\section*{Bipartite $p$--$d$ bonding: limits and scaling for fluorite CoSi$_2$}

\subsection*{Model and spectrum}

I take one metal atom per cell with five $d$ orbitals at energy $E_d$, and $n_p$ non-metal $p$ orbitals at $E_p$. The basis is orthonormal, the levels are fixed, and the electrons are independent, spin-degenerate and at zero temperature. I keep nearest-neighbour $p$--$d$ hopping and no other, with Slater--Koster integrals $V_\sigma=(pd\sigma)$ and $V_\pi=(pd\pi)$ equal on all bonds. With $\Delta=E_d-E_p$ and $\bar E=(E_p+E_d)/2$,
\begin{equation}
H(\mathbf k)=\bar E+\begin{pmatrix}-\Delta/2&T(\mathbf k)\\ T^\dagger(\mathbf k)&\Delta/2\end{pmatrix}.
\end{equation}
The singular value decomposition of the $n_p\times5$ matrix $T$ splits $H$ into $2\times2$ blocks, one for each singular value $\sqrt{\lambda_i}$, so
\begin{equation}
E_{i\pm}(\mathbf k)=\bar E\pm\sqrt{\Delta^2/4+\lambda_i(\mathbf k)},
\end{equation}
where the $\lambda_i$ are eigenvalues of $T^\dagger T$. Unpaired orbitals stay at their own level. At full rank an AB carbide or nitride ($n_p=3$) has three bonding, two flat $d$ and three antibonding bands. An AB$_2$ silicide ($n_p=6$) has five bonding bands, one flat $p$ band and five antibonding bands.

A bonding state lies below the lower level, and its partner above the upper level, by
\begin{equation}
f(\lambda)=\sqrt{\Delta^2/4+\lambda}-|\Delta|/2,\qquad f\,(f+|\Delta|)=\lambda .
\label{eq:f}
\end{equation}
I define the bond energy $W(N)$ as the band energy of $N$ electrons per cell without hopping minus that with hopping. An electron adds $f$ in a bonding state, nothing in a flat band and $-f$ in an antibonding state. In AB, bonding therefore saturates at six $p$--$d$ electrons and stays constant up to ten. In AB$_2$ the plateau is $10\le N\le12$. Writing $W$ for the plateau value and $\langle\cdot\rangle$ for the zone average, I have
\begin{equation}
W=2\sum_i\langle f(\lambda_i)\rangle,\qquad M_\nu\equiv\sum_i\langle\lambda_i^\nu\rangle .
\end{equation}
Averaging $\mathrm{Tr}\,T^\dagger T$ removes cross terms between different bonds. Each bond has elements $V_\sigma,V_\pi,V_\pi$ in its own frame, so with $z$ bonds per cell
\begin{equation}
M_1=z\,(V_\sigma^2+2V_\pi^2).
\end{equation}

\subsection*{The fluorite hopping matrix}

I put Co on an fcc lattice of cube edge $a$, with $z=8$ Si neighbours at $(a/4)(\tau_1,\tau_2,\tau_3)$, $\tau_j=\pm1$. Rows are $p_x,p_y,p_z$; columns are $yz,zx,xy$ ($t_{2g}$) and $x^2-y^2,3z^2-r^2$ ($e_g$). Up to a common sign, the bond matrix is $G(\tau_1\tau_2\tau_3,\tau_1,\tau_2,\tau_3)$, with
\begin{equation}
G(g_0,g_1,g_2,g_3)=\begin{pmatrix}
\beta g_0&\alpha g_3&\alpha g_2&\gamma g_1&-\gamma g_1/\sqrt3\\
\alpha g_3&\beta g_0&\alpha g_1&-\gamma g_2&-\gamma g_2/\sqrt3\\
\alpha g_2&\alpha g_1&\beta g_0&0&2\gamma g_3/\sqrt3
\end{pmatrix},
\end{equation}
$\gamma=V_\pi/\sqrt3$, $\alpha=(V_\sigma+\gamma)/3$ and $\beta=(V_\sigma-2\gamma)/3$. The sign of $\tau_1\tau_2\tau_3$ labels the two Si sublattices. I set $\theta_j=k_ja/4$, $c_j=\cos\theta_j$, $s_j=\sin\theta_j$. After a unitary mixing of the sublattices the Bloch sums give
\begin{equation}
T=4\sqrt2\begin{pmatrix}
G(c_1c_2c_3,\,-c_1s_2s_3,\,-s_1c_2s_3,\,-s_1s_2c_3)\\
G(-s_1s_2s_3,\,s_1c_2c_3,\,c_1s_2c_3,\,c_1c_2s_3)
\end{pmatrix}.
\end{equation}
At $\theta_3=0$ the minor of the first five rows is proportional to
\begin{equation}
\gamma^2s_1s_2\,(\beta^2c_1^2c_2^2-\alpha^2s_1^2s_2^2)\,[\alpha(c_1^2s_2^2+s_1^2c_2^2)-\beta c_1^2c_2^2].
\label{eq:minor}
\end{equation}
For $V_\pi\ne0$ the minor is thus a nonzero trigonometric polynomial. Hence $T$ has rank 5 almost everywhere, leaving one non-bonding $p$ band.

At $\mathbf k=0$ three eigenvalues equal $32\beta^2$ and two vanish, so bonding and antibonding bands are separated by $|\Delta|$. The flat band lies at the lower edge of this gap for $\Delta>0$ and at the upper edge for $\Delta<0$.

By Parseval's theorem $M_2$ is the sum of the squared real-space elements of $T^\dagger T$. The on-site block gives the first term below. The twelve Co--Co blocks, each running through two shared Si atoms, give the second:
\begin{equation}
\begin{split}
M_2={}&64\,[3(2\alpha^2+\beta^2)^2+8\gamma^4]\\
&+48\,[2\beta^4+2\alpha^2(2\beta-\alpha)^2+(\beta^2-2\alpha^2)^2+\tfrac{40}{9}\gamma^4+\tfrac83\gamma^2(\alpha+\beta)^2].
\end{split}
\label{eq:m2}
\end{equation}

\subsection*{Dimensional analysis}

The mean level cancels from the bond energy, and the zone average removes $a$ at fixed hopping. What remains is homogeneous of degree one in $(\Delta,V_\sigma,V_\pi)$ and unchanged by $\Delta\to-\Delta$ or $T\to-T$:
\begin{equation}
W(N)=|V_\sigma|\,w(x,r,N),\qquad x=\frac{|\Delta|}{|V_\sigma|},\qquad r=\frac{V_\pi}{V_\sigma}.
\end{equation}

\subsection*{Large and small level splitting}

For large $|\Delta|$ I iterate Eq.~\eqref{eq:f} in the form $f=(\lambda-f^2)/|\Delta|$:
\begin{equation}
W=\frac{2M_1}{|\Delta|}-\frac{2M_2}{|\Delta|^3}+O(|\Delta|^{-5}).
\label{eq:large}
\end{equation}
For small $|\Delta|$ I write $f=\sqrt\lambda-|\Delta|/2+\rho$, where $0\le\rho\le\min[\,|\Delta|/2,\ \Delta^2/(8\sqrt\lambda)\,]$. With $V_\pi\neq0$ all five $\lambda_i$ are positive almost everywhere, so dominated convergence gives $\langle\rho\rangle/|\Delta|\to0$ and
\begin{equation}
W=2M_{1/2}-5|\Delta|+o(|\Delta|).
\label{eq:small}
\end{equation}
I define the crossover as the meeting point of the two leading terms, $\Delta_\times=M_1/M_{1/2}$.

The function $f$ is concave in $\lambda$, and $f/\lambda=1/(f+|\Delta|)$ is convex. Jensen's inequality, with uniform weights for the first and weights $\lambda$ for the second, gives at every $\Delta$
\begin{equation}
2n_*f(M_1/n_*)\le W\le10f(M_1/5),\qquad n_*=M_1^2/M_2 .
\label{eq:bounds}
\end{equation}
Setting $\Delta=0$ brackets the crossover:
\begin{equation}
\sqrt{M_1/5}\le\Delta_\times\le\sqrt{M_1/n_*}.
\label{eq:cross}
\end{equation}

\subsection*{Small and large hopping ratio}

The averaged diagonal element of $T^\dagger T$ is $\tfrac83V_\sigma^2+\tfrac{16}{9}V_\pi^2$ for a $t_{2g}$ orbital and $\tfrac{16}{3}V_\pi^2$ for an $e_g$ orbital. They are equal at $|r|=\sqrt3/2$, which I take as the crossover in $r$.

At $r=0$ the $e_g$ columns vanish, the rank falls to three, and the plateau widens to $6\le N\le16$. For small $r$ I write $T=(X,\,V_\pi Y)$ and fix a $\mathbf k$ where the $t_{2g}$ part $X$ has rank three at $r=0$. Let $P$ project onto its columns there. Eliminating the $t_{2g}$ block leaves two soft eigenvalues,
\begin{equation}
\lambda_j=V_\pi^2\,[\mu_j+O(r)],
\end{equation}
with $\mu_j$ the eigenvalues of $Y^\dagger(1-P)Y$. Each contributes $2|V_\pi|\sqrt{\mu_j}$ to $W$ when $|V_\pi|\sqrt{\mu_j}\gg|\Delta|$, and $2V_\pi^2\mu_j/|\Delta|$ in the opposite limit. These bands therefore begin to bind linearly in $|V_\pi|$ at $\Delta=0$ and quadratically otherwise.

For large $|r|$ no band is lost, because expression~\eqref{eq:minor} survives at $V_\sigma=0$, and $M_1=16V_\pi^2[1+1/(2r^2)]$. Since $M_1$ is even in $r$, the sign of $r$ first enters Eq.~\eqref{eq:large} through $M_2=M_1^2/n_*$. Expanding Eq.~\eqref{eq:m2} gives
\begin{equation}
n_*=\begin{cases}
2.634\,[1+0.225\,r+O(r^2)],&|r|\ll1,\\
2.631\,[1+0.131/r+O(r^{-2})],&|r|\gg1.
\end{cases}
\end{equation}

\subsection*{Bond length and filling}

By the Hellmann--Feynman theorem, the number of electrons on the upper-level orbitals at $N=10$ is
\begin{equation}
Q=-\frac{\partial W}{\partial|\Delta|}=\sum_i\Big\langle1-\frac{|\Delta|}{\sqrt{\Delta^2+4\lambda_i}}\Big\rangle .
\end{equation}
For $V_\pi\ne0$ it falls from 5 at small splitting to $2M_1/\Delta^2$ at large splitting. I assume that both integrals scale with bond length as $R^{-q}$ at fixed $\Delta$. Euler's theorem for homogeneous functions then gives
\begin{equation}
-\frac{d\ln W}{d\ln R}=q\eta,\qquad \eta=1+\frac{|\Delta|Q}{W}.
\end{equation}
With Eqs.~\eqref{eq:small} and \eqref{eq:large},
\begin{equation}
\eta\simeq1+\frac{5|\Delta|}{2M_{1/2}}\quad(\Delta\to0),\qquad
\eta\simeq2-\frac{2M_2}{M_1\Delta^2}\quad(|\Delta|\to\infty).
\end{equation}
The bond energy thus passes from $R^{-q}$ to $R^{-2q}$.

Beyond the plateau I use a trial filling that spreads the extra electrons evenly over the two lowest antibonding bands. By Ky Fan's inequality the two smallest $\lambda_i$ sum to at most the trace of the $e_g$ block. Because $f$ is increasing and concave,
\begin{equation}
0\le W-W(N)\le(N-12)\,f\big(\tfrac{16}{3}V_\pi^2\big),\qquad12\le N\le16 .
\label{eq:fill}
\end{equation}

\subsection*{Numbers for the CoSi$_2$ model}

I assume $V_\sigma=-1.2$ eV, $V_\pi=0.6$ eV, $\Delta=-1$ eV and $q=4$, so the results belong to the model and not to the material. Then $r=-0.50$, $x=0.833$, $M_1=17.3$ eV$^2$, $M_2=109$ eV$^4$ and $n_*=2.74$. I evaluate the other averages on the mesh where each $\theta_j$ is an odd multiple of $\pi/16$, which symmetry reduces to ten points. The table holds for this $r$ on the plateau, with energies in units of $|V_\sigma|$; the bounds come from Eq.~\eqref{eq:bounds} and need no mesh.

\begin{center}
\begin{tabular}{cccccc}
$x$&lower bound&$w$ (mesh)&upper bound&$Q$&$\eta$\\ \hline
0&11.48&13.39&15.49&5&1\\
1&9.06&9.73&11.28&2.77&1.28\\
2&7.23&7.49&8.44&1.80&1.48\\
4&4.90&4.95&5.30&0.88&1.71\\
8&2.82&2.82&2.90&0.31&1.89
\end{tabular}
\end{center}

The crossover is $\Delta_\times=2.15$ eV, inside the interval from 1.86 to 2.51 eV of Eq.~\eqref{eq:cross}, and $\eta$ passes $3/2$ at $|\Delta|=2.55$ eV. The assumed parameters lie below the crossovers in both $|\Delta|$ and $|r|$. They give $W=12.3$ eV per formula unit and a local bond-length exponent $q\eta=4.98$.

Finally I assume $N=13$, counting nine electrons from Co and two $p$ electrons from each Si. One electron is then antibonding, and by Eq.~\eqref{eq:fill} it costs at most 0.973 eV, less than a tenth of the plateau bond energy.

How well do the two limits and the bounds describe the plateau bond energy between small and large splitting? I plot $w$ against $x$ at $r=-0.50$, with the bounds of Eq.~\eqref{eq:bounds} and the leading terms $2M_{1/2}$ and $2M_1/|\Delta|$ in units of $|V_\sigma|$, each on its own side of $\Delta_\times$. At the crossover the mesh result is only 0.59 times the value of the leading terms, whereas the bounds enclose it throughout and the lower bound merges with it at large $x$.

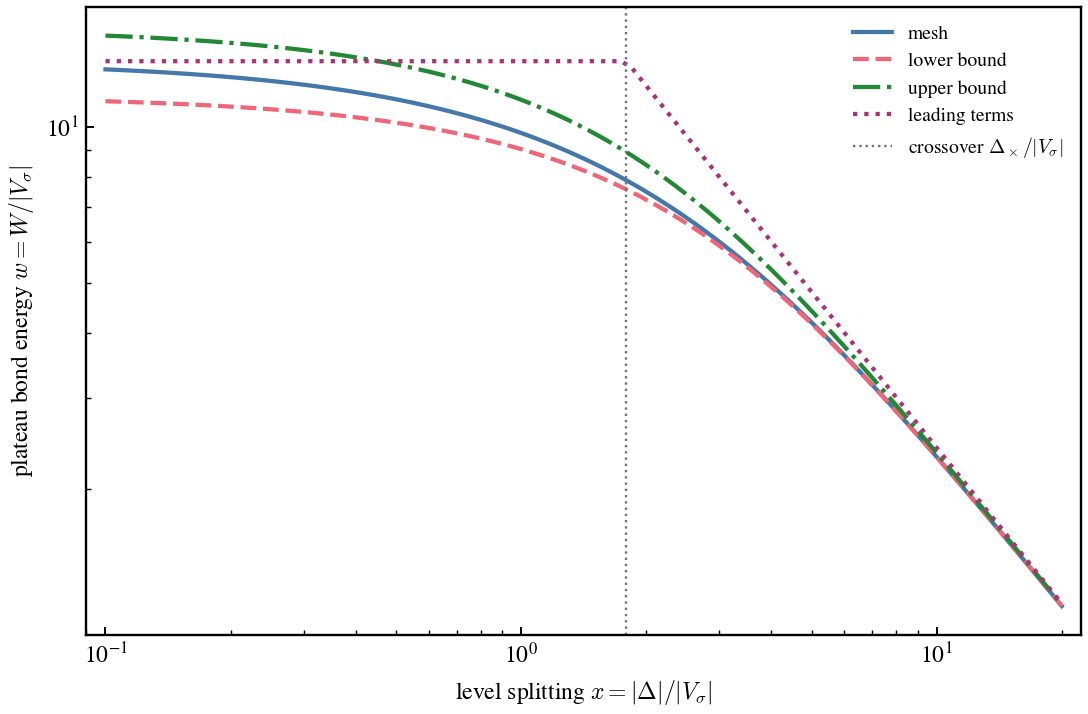

